# Thermal budget of a temperature ramp

A dopant that diffuses during a ramp has a diffusivity that changes with time. The problems below replace the ramp by one number, the effective product of diffusivity and time, and then evaluate it for a spike anneal of arsenic in silicon.

**Conventions and premises.** $T$ is the absolute temperature, $k$ the Boltzmann constant, $x$ the depth and $C(x,t)$ the dopant concentration. Ramp rates $r$ are positive numbers for heating and for cooling alike. The wafer has one temperature throughout the diffused layer. The diffusivity depends on temperature alone, not on concentration, depth or the history of the anneal, and follows

$$D(T)=D_\infty\,e^{-E_a/kT}$$

with constant $D_\infty$ and $E_a>0$.

## Problem 1: A clock that runs with the diffusivity

The profile obeys $\partial C/\partial t=D(t)\,\partial^2C/\partial x^2$, with $D(t)>0$.

(a) Show that a new time variable turns this into a problem with constant diffusivity.
(b) Which surface conditions survive the change?
(c) By how much does the variance of a profile grow in an unbounded medium?

### Solution

(a) Define

$$\tau(t)=\int_0^tD(t')\,dt' .$$

This quantity has the dimension of an area, and it grows at the rate $d\tau/dt=D(t)$. Write $C(x,t)=u(x,\tau(t))$. The chain rule gives

$$\frac{\partial C}{\partial t}=D(t)\,\frac{\partial u}{\partial\tau},\qquad \frac{\partial^2C}{\partial x^2}=\frac{\partial^2u}{\partial x^2}.$$

Inserting both into the diffusion equation and dividing by $D(t)$ leaves

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial x^2}.$$

The function $u$ no longer knows the temperature history. Every solution for constant diffusivity can therefore be reused by putting $\tau$ in the place of the product $Dt$. Since $\tau$ is an integral over time, successive steps add: holds of length $t_i$ at diffusivity $D_i$ give $\tau=\sum_iD_it_i$, whatever their order.

(b) A surface that lets no dopant through requires $D\,\partial C/\partial x=0$. Because $D>0$, this becomes $\partial u/\partial x=0$, which does not contain the time. A surface held at a constant concentration is also unchanged. A surface that loses dopant at a rate $hC$ is different. With $x$ pointing into the solid, its condition $D\,\partial C/\partial x=hC$ becomes $\partial u/\partial x=(h/D)\,u$. The temperature history then drops out if $h/D$ is constant during the ramp, that is, if $h$ has the same activation energy as $D$.

(c) Let the profile have a fixed dose $Q=\int C\,dx$ and fall off fast enough at both ends for the boundary terms to vanish. Two integrations by parts give

$$\frac{d}{d\tau}\int x^2u\,dx=\int x^2\,\frac{\partial^2u}{\partial x^2}\,dx=2\int u\,dx=2Q .$$

The mean depth stays fixed, because the same steps with $x$ in place of $x^2$ give zero. Division by $Q$ then shows that the variance grows by $2\tau$:

$$\sigma^2=\sigma_0^2+2\tau .$$

A profile that starts as a Gaussian stays one, with this variance.

## Problem 2: From time to temperature

A linear ramp of rate $r$ connects a low temperature $T_s$ and a high temperature $T_0$. Express its contribution to $\tau$ as an integral over temperature, for heating and for cooling.

### Solution

On heating, $T=T_s+rt$, so $dt=dT/r$ and the temperature runs from $T_s$ to $T_0$. On cooling, $T=T_0-rt$, so $dt=-dT/r$ and the temperature runs from $T_0$ to $T_s$. Exchanging the limits in the second case removes the minus sign. Both directions give

$$\tau_{\rm ramp}=\frac1r\int_{T_s}^{T_0}D(T)\,dT .$$

Two ramps over the same temperatures at the same rate thus contribute equally. In what follows $T_0$ is the hot end of the ramp: the end of a heating ramp, or the start of a cooling ramp.

## Problem 3: The leading term

(a) Expand the exponent of $D(T)$ about the hot end and find the leading estimate of $\tau_{\rm ramp}$.
(b) Show that this estimate is an upper bound.
(c) Evaluate the temperature scale that appears, for a peak of 1050 °C and an assumed activation energy of 4 eV.

### Solution

(a) The reciprocal temperature can be split without approximation:

$$\frac1T=\frac1{T_0}+\frac{T_0-T}{T_0^2}+\frac{(T_0-T)^2}{T\,T_0^2}.$$

Putting the right side over the common denominator $T\,T_0^2$ gives the numerator $T_0^2$, which confirms the identity. Define

$$\Delta T=\frac{kT_0^2}{E_a}.$$

The diffusivity becomes

$$D(T)=D(T_0)\,e^{-(T_0-T)/\Delta T}\;e^{-(T_0-T)^2/(T\,\Delta T)} .$$

Setting the last factor to 1 leaves a plain exponential. Its integral from far below the peak up to $T_0$ is $\Delta T$, so

$$\tau_{\rm ramp}\approx\frac{D(T_0)\,\Delta T}{r}=D(T_0)\,\frac{kT_0^2}{rE_a}.$$

The ramp counts like a hold at $T_0$ of duration $\Delta T/r$, the time the ramp needs to cross $\Delta T$.

(b) The factor set to 1 is smaller than 1 for every $T<T_0$. The plain exponential thus lies above $D(T)$, and cutting its integral off at $T_s$ makes it smaller still. Hence

$$\tau_{\rm ramp}<\frac{D(T_0)\,\Delta T}{r}$$

for any starting temperature.

(c) The peak lies at $T_0=$ 1323.15 K, and $\Delta T=$ 37.7 K. Within the plain exponential, the uppermost $3\Delta T$ of a long ramp supply the fraction $1-e^{-3}$ of its budget, or 95.0 %. For this model that is the range above 937 °C.

## Problem 4: The correction factor

Let the ramp extend down to $T_s\to0$. Derive the corrections to the leading term and bound the error of the result.

### Solution

Use the variable $z=E_a/kT$, with the value $z_0=E_a/kT_0=T_0/\Delta T$ at the peak. Then $dT=-(E_a/k)\,dz/z^2$, and the limits $T=0$ and $T=T_0$ become $z=\infty$ and $z=z_0$:

$$\int_0^{T_0}D\,dT=D_\infty\frac{E_a}{k}\,J_2,\qquad J_n=\int_{z_0}^{\infty}\frac{e^{-z}}{z^n}\,dz .$$

Since $D_\infty=D(T_0)\,e^{z_0}$ and $E_a/k=z_0^2\,\Delta T$, the contribution of the ramp is

$$\tau_{\rm ramp}=\frac{D(T_0)\,\Delta T}{r}\,S,\qquad S=z_0^2\,e^{z_0}J_2 .$$

One integration by parts gives the recursion

$$J_n=\frac{e^{-z_0}}{z_0^n}-n\,J_{n+1}.$$

Applying it three times, with $n=2,3,4$, yields

$$S=1-\frac2{z_0}+\frac6{z_0^2}-24\,z_0^2\,e^{z_0}J_5 .$$

The integral $J_5$ is positive. It is also smaller than $e^{-z_0}/z_0^5$, because $1/z^5<1/z_0^5$ inside the range. The factor is therefore enclosed:

$$1-\frac2{z_0}+\frac6{z_0^2}-\frac{24}{z_0^3}<S<1-\frac2{z_0}+\frac6{z_0^2}.$$

Stopping the recursion one step earlier leaves the positive remainder $6z_0^2e^{z_0}J_4$, so that $S>1-2/z_0$ as well.

In the original symbols the result reads

$$\tau_{\rm ramp}=D(T_0)\,\frac{kT_0^2}{rE_a}\left[1-\frac{2kT_0}{E_a}+6\left(\frac{kT_0}{E_a}\right)^2-\dots\right].$$

For the model of Problem 3, $z_0=$ 35.1. The first correction lowers the budget by 5.70 % of the leading term, and the second returns 0.488 %. The three terms add up to $S\approx$ 0.9479, with an error below 5.6 × 10⁻⁴. The numbers below use these three terms.

## Problem 5: Does the starting temperature matter?

A real ramp starts at $T_s>0$, whereas Problem 4 integrated from zero. Bound the relative error this causes, and evaluate it for an assumed starting temperature of 600 °C.

### Solution

The surplus is the contribution of the temperatures below $T_s$. This is itself a ramp with its hot end at $T_s$, so the bound of Problem 3 applies to it:

$$\frac1r\int_0^{T_s}D\,dT<\frac{D(T_s)}{r}\,\frac{kT_s^2}{E_a}.$$

The whole integral from zero to $T_0$ exceeds $D(T_0)\,\Delta T\,(1-2/z_0)/r$, by the lower bound of Problem 4 and for $z_0>2$. With $z_s=E_a/kT_s$, the surplus is a fraction of the whole smaller than

$$\rho=\left(\frac{T_s}{T_0}\right)^2\frac{e^{-(z_s-z_0)}}{1-2/z_0}.$$

The rate has cancelled. For the model, $\rho=$ 6.5 × 10⁻⁹, which is less than one part in a million. The starting temperature can be dropped from the budget here. The same bound covers a cooling ramp that ends at $T_s$.

## Problem 6: The spike

A spike heats at rate $r_u$ to $T_0$, holds there for a time $t_h$, and cools at rate $r_d$.

(a) Find its total budget and its equivalent time at the peak temperature.
(b) How is the budget of the two ramps shared between heating and cooling?
(c) For $t_h=0$, how strongly does the budget respond to an error in the peak temperature?

### Solution

(a) The three parts add, by Problem 1. With the starting temperature dropped,

$$\tau=D(T_0)\left[\Delta T\,S\left(\frac1{r_u}+\frac1{r_d}\right)+t_h\right].$$

The bracket is the equivalent time $t_{\rm eq}=\tau/D(T_0)$: a hold of this length at $T_0$, without ramps, gives the same profile. For $t_h=0$ and $r_u=r_d=r$, the spike has twice the budget of one ramp. For unequal rates the reciprocals of the rates must be added.

(b) Cooling supplies the fraction

$$f_d=\frac{1/r_d}{1/r_u+1/r_d}=\frac{r_u}{r_u+r_d}$$

of the ramp budget, and heating the fraction $f_u=r_d/(r_u+r_d)$. The slower ramp has the larger share. Doubling one of the rates halves the contribution of that ramp to $\tau$ and leaves the contribution of the other unchanged. Even an unlimited heating rate leaves the cooling part $D(T_0)\,\Delta T\,S/r_d$.

(c) Change the peak temperature at fixed rates and fixed $T_s$. The temperature integral of Problem 2 depends on $T_0$ through its upper limit, so its derivative is $D(T_0)$. Thus

$$\frac{d\tau}{dT_0}=D(T_0)\left(\frac1{r_u}+\frac1{r_d}\right),\qquad \frac1\tau\frac{d\tau}{dT_0}=\frac1{\Delta T\,S}.$$

The relative sensitivity is independent of both rates. A faster spike lowers the budget, but it does not relax the relative tolerance on the peak temperature.

## Problem 7: Arsenic in silicon, spike to 1050 °C

A wafer with an arsenic profile is heated at 250 K/s to 1050 °C and cooled at 80 K/s without a hold. Model the arsenic with $E_a=$ 4 eV as before and an assumed prefactor $D_\infty=$ 10 cm²/s.

(a) Find the budget and the equivalent time.
(b) An initial Gaussian profile has an assumed standard deviation of 3 nm and lies in a medium treated as unbounded. How does it change?
(c) Which rate is worth raising, and how well must the peak temperature be held to keep the budget within 5 %?
(d) What does an accidental hold of 0.2 s at the peak do?

### Solution

(a) The formulas of Problems 4 and 6 give:

| Quantity | Value |
|---|---|
| Diffusivity at the peak, $D(T_0)$ | 5.81 × 10⁻¹⁵ cm²/s |
| Equivalent time of heating, $\Delta T\,S/r_u$ | 0.143 s |
| Equivalent time of cooling, $\Delta T\,S/r_d$ | 0.447 s |
| Total equivalent time, $t_{\rm eq}$ | 0.590 s |
| Budget, $\tau$ | 0.343 nm² |
| Diffusion length, $2\sqrt\tau$ | 1.17 nm |

Doubling the heating ramp alone would give 0.286 s, and doubling the cooling ramp alone would give 0.894 s. Neither replaces the sum of the two different ramps.

(b) The new standard deviation is $\sqrt{\sigma_0^2+2\tau}=$ 3.11 nm. The dose is conserved, so the peak concentration of the Gaussian varies as $1/\sigma$ and falls by 3.60 %.

(c) Cooling supplies 75.8 % of the budget. Doubling the cooling rate therefore saves half of this, 37.9 %, while doubling the heating rate saves 12.1 %. The cooling rate is the better lever.

The equivalent time $t_{\rm eq}$ is plotted against the rate of one ramp, with the other held at $r_d=$ 80 K/s or $r_u=$ 250 K/s, for a peak of 1050 °C, $E_a=$ 4 eV and no hold. Each curve falls toward the contribution of the unchanged ramp, marked by a horizontal line. This floor is 0.447 s when only the heating rate is raised, but 0.143 s when only the cooling rate is raised.

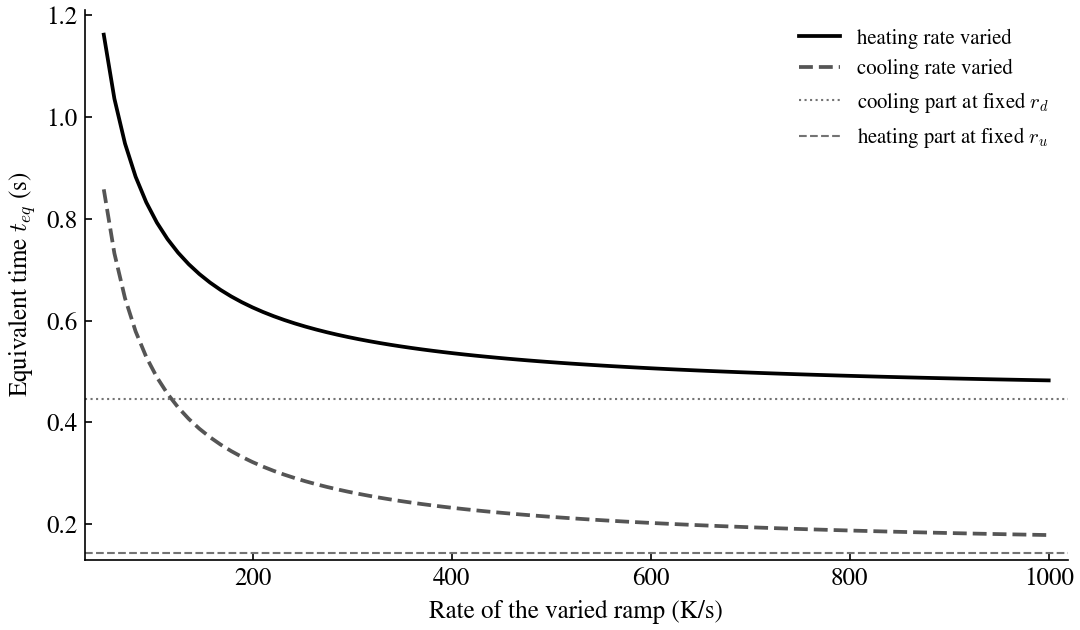

The budget changes by 2.80 % per kelvin of peak temperature. To first order, a tolerance of 5 % on the budget allows a peak error of 1.79 K in either direction.

(d) The hold adds its own length to the equivalent time. The budget rises by $t_h/t_{\rm eq}=$ 33.9 %.

These lengths and times belong to the model with its assumed $E_a$, $D_\infty$ and $\sigma_0$. The shares of heating and cooling depend on the rates alone.

## Problem 8: Matching the spike with a soak

(a) How long a soak at 950 °C, with its ramps left out, gives the arsenic model the same budget as the spike of Problem 7?
(b) A second model dopant has an assumed activation energy of 3.5 eV. Does the same soak match the spike for it too?

### Solution

(a) Equal budgets require $D(T_1)\,t_1=D(T_0)\,t_{\rm eq}$, hence

$$t_1=t_{\rm eq}\,\exp\!\left[\frac{E_a}{k}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

The prefactor $D_\infty$ has cancelled. The soak lasts 10.4 s.

(b) Both $t_{\rm eq}$ and the exponential depend on the activation energy. With the second value, the spike has an equivalent time of 0.669 s at its peak, and the matching soak lasts 8.23 s. The soak chosen for the arsenic model is longer than that. It gives the second dopant 1.26 times the budget of the spike.

A thermal budget $\tau$ therefore belongs to one dopant with one activation energy. When two anneals are compared for several dopants, $\tau$ must be evaluated for each of them.